# Two light packets with equal modulation

A packet of 1550 nm light enters a silicon-like phase shifter, one arm of an interferometer. Switching the reverse bias from 0 to 2 V pulls carriers out of the packet's path and shifts its phase, while the remaining carriers absorb its power. In this model, $A$ is the output swing, as a share of the input power, if the shifter ended at length $L$:

$$A=\sin(kL)\,e^{-\alpha L}$$

Here $k$ sets the phase gained per length, $\alpha$ is the power loss per length, and $N_d$ is the donor density. Both arms lose power equally.

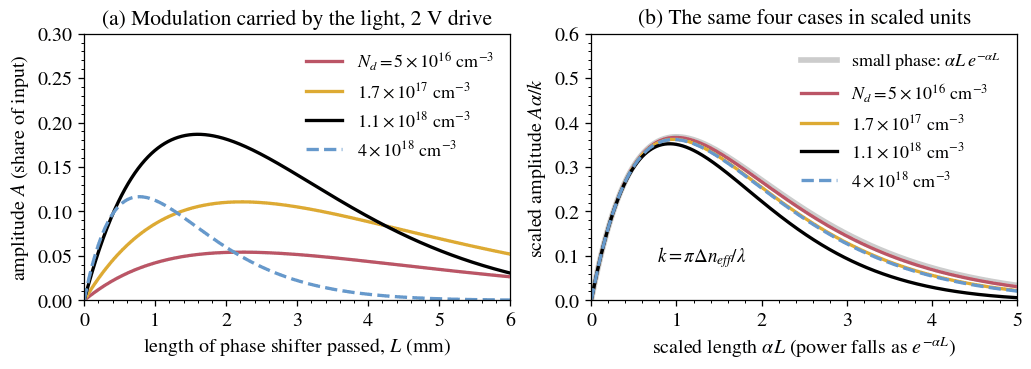

**Question.** Follow a packet through the most heavily doped shifter (dashed blue) to where its curve in (a) meets the salmon one. Compared with a packet at the same length in the salmon device, how much optical power does it still have?

A. The same  
B. About one half  
C. About one third  
D. About one fifth

**Answer: D.** Panel (b) puts every maximum close to $\alpha L=1$, so a peak position in (a) gives the absorption length $1/\alpha$. The crossing sits almost on the salmon maximum, so that packet has $\alpha L\approx1$. The dashed curve peaked near 0.8 mm and the crossing is near 2.1 mm, so the blue packet has $\alpha L\approx2.1/0.8\approx2.6$. The power ratio is $e^{-(2.6-1)}\approx0.2$. The blue packet makes up for its lost power with a larger phase shift.

**Why the others fail**

- **A** equates modulation with power. Equal $A$ fixes only the product of $\sin(kL)$ and the surviving power.
- **B** compares the heights of the two maxima in (a). Those depend on $k$ as well as $\alpha$.
- **C** compares the positions of the maxima. That gives the ratio of absorption lengths, which must still go into the exponential.

At this heaviest doping, 2 V brings the junction near electrical breakdown, so the dashed case is a risky design to build.

Cost: the calculation behind this took under 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
